# Mobility sets the field scale of the magnetoresistance, not its ceiling

Cleaner samples are widely expected to have a larger magnetoresistance. At a fixed weak field they do, but in a single isotropic parabolic band the final height does not depend on mobility. We calculated the semiclassical transverse magnetoresistance for electrons of mass $0.023\,m_0$ at 77 K, with relaxation time $\tau=\tau_0(E/k_BT)^{-1/2}$ and a Fermi level $7.4\,k_BT$ above the band edge. Only $\tau_0$ differs between the three cases. At 1 T the triangles' curve in Fig. 1a has passed 1%, while the circles' curve has barely left zero. A comparison made at this field alone would credit the cleaner material with a far stronger effect. Followed to the right, however, the curves meet. They pass half their common height near 0.4 T (triangles) and 7 T (circles), a separation that agrees, within reading accuracy, with the sixteenfold ratio of mobilities.

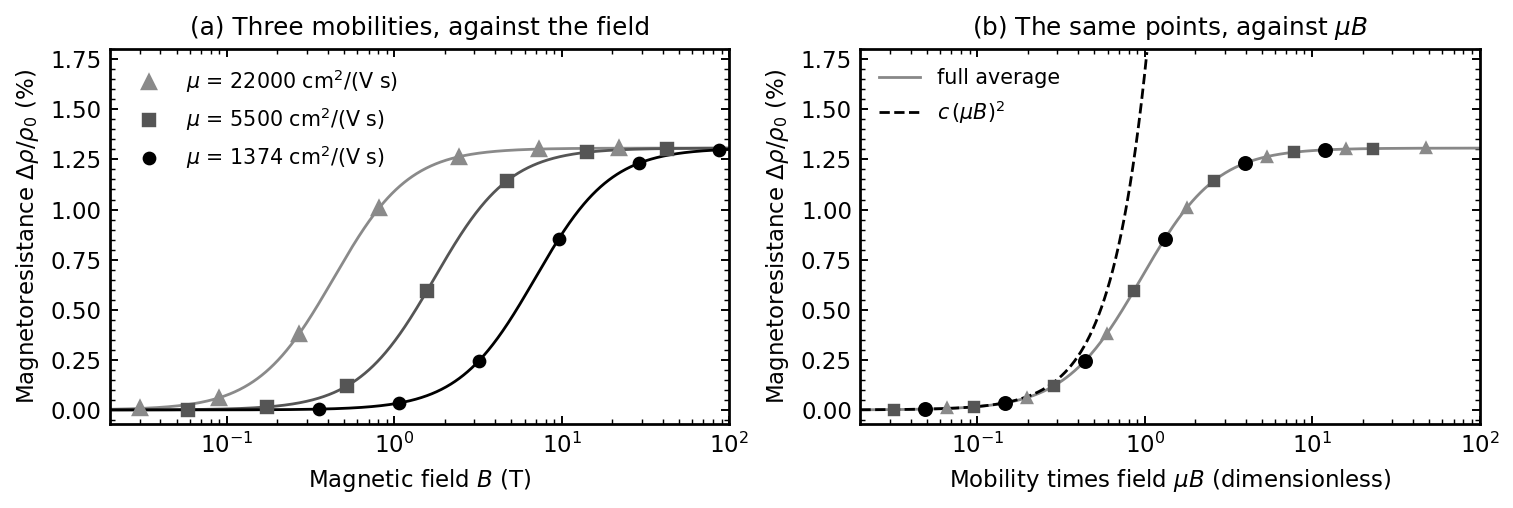

**Figure 1. Calculated magnetoresistance for three mobilities.** (a) Relative resistivity change $\Delta\rho/\rho_0$ against magnetic field $B$; $\rho_0$ is the zero-field resistivity. (b) The same points against $\mu B$, where $\mu$ is the drift mobility; symbols as in (a). Solid line: full average over carrier energies. Dashed line: weak-field law $c(\mu B)^2$, with $c=0.0168$.

The ceiling comes from the spread of relaxation times. The Hall field can balance the magnetic deflection only on average, so carriers with different $\tau$ still drift sideways in opposite senses. In the strong-field limit this leaves

$$\frac{\Delta\rho}{\rho_0}\rightarrow\langle\tau\rangle\langle1/\tau\rangle-1,$$

where the brackets denote the transport average over energy. Here $\langle\tau\rangle=0.3594\,\tau_0$ and $\langle1/\tau\rangle=2.819/\tau_0$. Their product exceeds one by just the height of the plateau in Fig. 1b, and $\tau_0$ cancels. Lengthening every relaxation time by the same factor therefore moves the curve to lower fields without raising it. A purification that also changed the energy dependence of the scattering could shift the plateau itself.

The weak-field law gives no hint of this ceiling. At $\mu B=1$ it predicts 1.7%, already above the plateau and about two and a half times the solid curve. The plateau is a semiclassical limit: for this light mass the Landau-level spacing reaches the Fermi energy near 10 T, before the circles' curve has levelled off, and quantum oscillations may set in at lower fields.

The run behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
